Dear colleague,

You ask how the spreading of sulfur on Mo(110) responds to a change of coverage, temperature, adatom interaction or jump barrier. I split the collective diffusion coefficient into a kinetic and a thermodynamic factor, and then follow both through five changes in a model layer.

## The two factors

Take a single-phase layer at temperature $T$ that loses no adatoms to the gas or the bulk. Its coverage is $\theta$ (adatoms per site), its areal density $n\propto\theta$ and its chemical potential $\mu$. Gradients lie along a principal axis $x$ and are gentle enough for local equilibrium and linear response. Fick's law, $j=-D_c\,\partial n/\partial x$, defines the collective coefficient. For $N$ adatoms in equilibrium, with displacements $\Delta x_i$ in time $t$, the centre-of-mass jump coefficient and the tracer coefficient are

$$D_J=\lim_{t\to\infty}\frac{\langle(\sum_i\Delta x_i)^2\rangle}{2Nt},\qquad D^*=\lim_{t\to\infty}\frac{\sum_i\langle\Delta x_i^2\rangle}{2Nt}.$$

By the Einstein relation, a weak force $F$ on every adatom drives the flux $j=nD_JF/k_BT$. Setting $F=-\partial\mu/\partial x$ and comparing with Fick's law gives

$$D_c=\Phi D_J,\qquad \Phi=\left(\frac{\partial(\mu/k_BT)}{\partial\ln\theta}\right)_T .$$

Now count the adatoms in an open window, large compared with the correlation length and small compared with the layer. The grand canonical weights contain $e^{N\mu/k_BT}$, so differentiation gives $\partial\langle N\rangle/\partial(\mu/k_BT)=\langle(\delta N)^2\rangle$, with $\delta N=N-\langle N\rangle$. Since $\langle N\rangle\propto\theta$, we obtain the Darken relation in its fluctuation form,

$$\boxed{D_c=D_J\,\frac{\langle N\rangle}{\langle(\delta N)^2\rangle}.}$$

At fixed $D_J$ and coverage, whatever suppresses number fluctuations speeds up spreading.

Expanding the square in $D_J$, with $v_i$ the velocities along $x$, gives

$$D_J=D^*+\frac1N\sum_{i\ne j}\int_0^\infty\langle v_i(0)\,v_j(t)\rangle\,dt .$$

Replacing $D_J$ by $D^*$ therefore means dropping the velocity cross-correlations.

## A model layer

Let the sites form the lattice of a bcc (110) plane with cube edge $a$, each holding at most one sulfur atom. With $x$ along [001], the four nearest-neighbour jumps are $(\pm a/2,\pm a/\sqrt2)$. I assume a disordered layer with a mean-field interaction, spread over so many sites that an adatom has the extra energy $W\theta$ and neighbouring occupations are uncorrelated. Positive $W$ means repulsion. Windows and concentration profiles are wider than the interaction range. With site energy $\varepsilon$, the entropy of mixing and $w=W/k_BT$,

$$\mu=\varepsilon+W\theta+k_BT\ln\frac{\theta}{1-\theta},\qquad \Phi=\frac1{1-\theta}+w\theta .$$

I require $w>-4$, which keeps $\Phi$ positive at every coverage.

Let the interaction raise the saddle point by $(1-\lambda)W\theta$, with $0\le\lambda\le1$. The jump rate to a given empty neighbour is then

$$\Gamma=\nu\,e^{-E/k_BT},\qquad E=E_0-\lambda W\theta ,$$

with a constant attempt frequency $\nu$ and bare barrier $E_0$.

For jumps that obey detailed balance, the Green–Kubo formula for a displacement $X$ reads

$$\lim_{t\to\infty}\frac{\langle X^2\rangle}{2t}=\frac12\Big\langle\sum\Gamma\ell^2\Big\rangle-\int_0^\infty\langle u(0)\,u(t)\rangle\,dt .$$

The sum runs over the allowed jumps, each changing $X$ by $\ell$, and $u=\sum\Gamma\ell$ is the drift in a given configuration. The integral is positive unless $u$ vanishes in every configuration.

Take $X=\sum_i\Delta x_i$ with periodic boundaries. Along each row of sites, as many adatoms have an empty site ahead as behind, so $u=0$. Each adatom has on average $4(1-\theta)$ allowed jumps with $\ell^2=a^2/4$, hence

$$D_J=\tfrac12a^2\Gamma(1-\theta),\qquad D_c=\tfrac12a^2\Gamma B,\qquad B=1+w\theta(1-\theta).$$

For $W=0$, site blocking cancels between $D_J$ and $\Phi$, and $D_c$ is independent of coverage. Along $[1\bar10]$, $\ell^2$ and both coefficients are twice as large, so the ratios below hold for both axes.

I assume $a$ = 0.3 nm, $\nu$ = 10 ps⁻¹, $E_0$ = 0.8 eV, $W$ = 0.2 eV and $\lambda$ = 0.5; all numbers that follow belong to this model. The reference state is $\theta$ = 0.25 and $T$ = 600 K. There $w$ = 3.87, $B$ = 1.73 and $\Phi$ = 2.30, so that $D_J$ = 1.04 × 10⁻⁹ cm²/s and $D_c$ = 2.40 × 10⁻⁹ cm²/s.

## Five changes, by reasoning

I change one quantity at a time and mark new values with a prime. The response of $D_c$ is the Boltzmann factor $\Gamma'/\Gamma$ times $B'/B$, and the latter is easy to bound.

**1. Double the coverage to 0.5.** Crowding and repulsion both suppress the variance per adatom, so $\Phi$ rises. The barrier falls, which multiplies $\Gamma$ by $e^{\lambda w(\theta'-\theta)}$. The product $\theta(1-\theta)$ grows by 4/3, so $1<B'/B<4/3$. Expect $D_c$ to rise by a factor between 1.62 and 2.16. In $D_J$ the lower barrier competes with blocking: $D_J$ rises if

$$\lambda>\frac{1}{w(\theta'-\theta)}\ln\frac{1-\theta}{1-\theta'},$$

that is, for $\lambda$ above 0.419. Below this value, $D_J$ and $D_c$ respond with opposite signs.

**2. Double the repulsion.** The barrier falls, multiplying $\Gamma$ by $e^{\lambda w\theta}$, and fluctuations shrink, so both factors rise. Because $B-1$ doubles, $1<B'/B<2$. Expect $D_c$ to rise by a factor between 1.62 and 3.24.

**3. Heat to 700 K.** Jumps become faster, but $w$ decreases, fluctuations grow and $\Phi$ falls. Since $B-1\propto1/T$, we have $T/T'<B'/B<1$. Expect $D_c$ to rise by a factor between 7.29 and 8.51. The Arrhenius slope of $D_J$ is $E$, whereas that of $D_c$ is

$$E_c=-\frac{\partial\ln D_c}{\partial(1/k_BT)}=E-k_BT\,\frac{B-1}{B}.$$

For repulsion, $E_c$ thus lies below $E$ by less than $k_BT$.

**4. Raise the bare barrier by an assumed 0.05 eV.** The barrier does not enter $\mu$, so the fluctuations stay as they were. Both coefficients fall by the same factor, $e^{-\Delta E_0/k_BT}$, where $\Delta E_0$ is the increase.

**5. Make the interaction attractive, with an assumed $W'$ = −0.15 eV.** The barrier rises, multiplying $\Gamma$ by $e^{\lambda(w'-w)\theta}$, and fluctuations grow, so both factors fall. Here $w'$ = −2.90, and $-4<w'<0$ puts $B'$ between 1/4 and 1 at this coverage. Expect $D_c$ to drop to between 0.0622 and 0.249 of its reference value.

## The same changes, by calculation

Evaluating $\Gamma$, $\Phi$, $D_J$ and $D_c=\Phi D_J$ in each new state gives these ratios.

| Change | $\Gamma'/\Gamma$ | $\Phi'/\Phi$ | $D_J'/D_J$ | $D_c'/D_c$ |
|---|---|---|---|---|
| 1. Coverage doubled | 1.62 | 1.71 | 1.08 | 1.85 |
| 2. Repulsion doubled | 1.62 | 1.42 | 1.62 | 2.30 |
| 3. Heating | 8.51 | 0.940 | 8.51 | 8.00 |
| 4. Higher barrier | 0.380 | 1 | 0.380 | 0.380 |
| 5. Attraction | 0.429 | 0.264 | 0.429 | 0.113 |

Each response of $D_c$ agrees with its prediction. The response to coverage comes mainly from $\Phi$, because blocking offsets most of the gain in jump rate. The response to heating comes mainly from $D_J$; at the reference state the slopes are $E$ = 0.775 eV and $E_c$ = 0.753 eV. With attraction, $\Phi'$ = 0.608 is below 1, so the variance exceeds the mean count and $D_c$ is smaller than $D_J$.

Compared with the constant $D_c$ of a layer with $W=0$, repulsion ($W$ = 0.2 eV) speeds up spreading at every coverage and attraction ($W'$ = −0.15 eV) slows it, as the plot shows for $T$ = 600 K and $\lambda$ = 0.5. On the logarithmic axis the gap between $D_c$ and $D_J$ measures $\Phi$: with repulsion $D_c$ always lies above $D_J$, whereas with attraction it lies below until the curves cross at $\theta=1+1/w'$ = 0.66. Towards a full layer, blocking drives $D_J$ to zero in both cases, while the growth of $\Phi$ keeps $D_c$ finite.

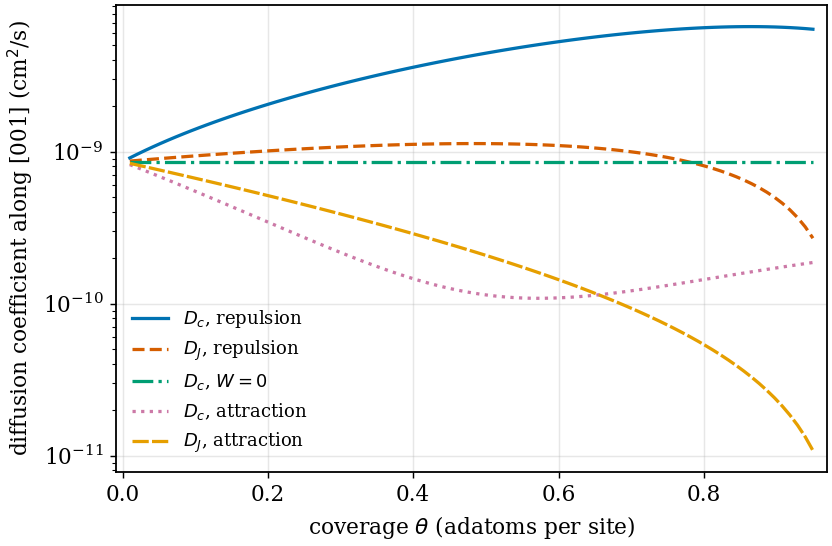

## If you follow single atoms

For one tagged adatom, the first term of the Green–Kubo formula equals $D_J$. Its drift, however, is nonzero whenever more of its neighbouring sites are occupied on one side along $x$ than on the other. The integral is then positive, and $D^*<D_J$ for $0<\theta<1$. In this model the cross-correlations are therefore positive, and $\Phi D^*$ underestimates $D_c$. If you measure $D_c$ from a spreading profile, $\Phi$ from window counts and $D^*$ from single trajectories, the difference $D_c/\Phi-D^*$ gives you the cross-correlation term itself.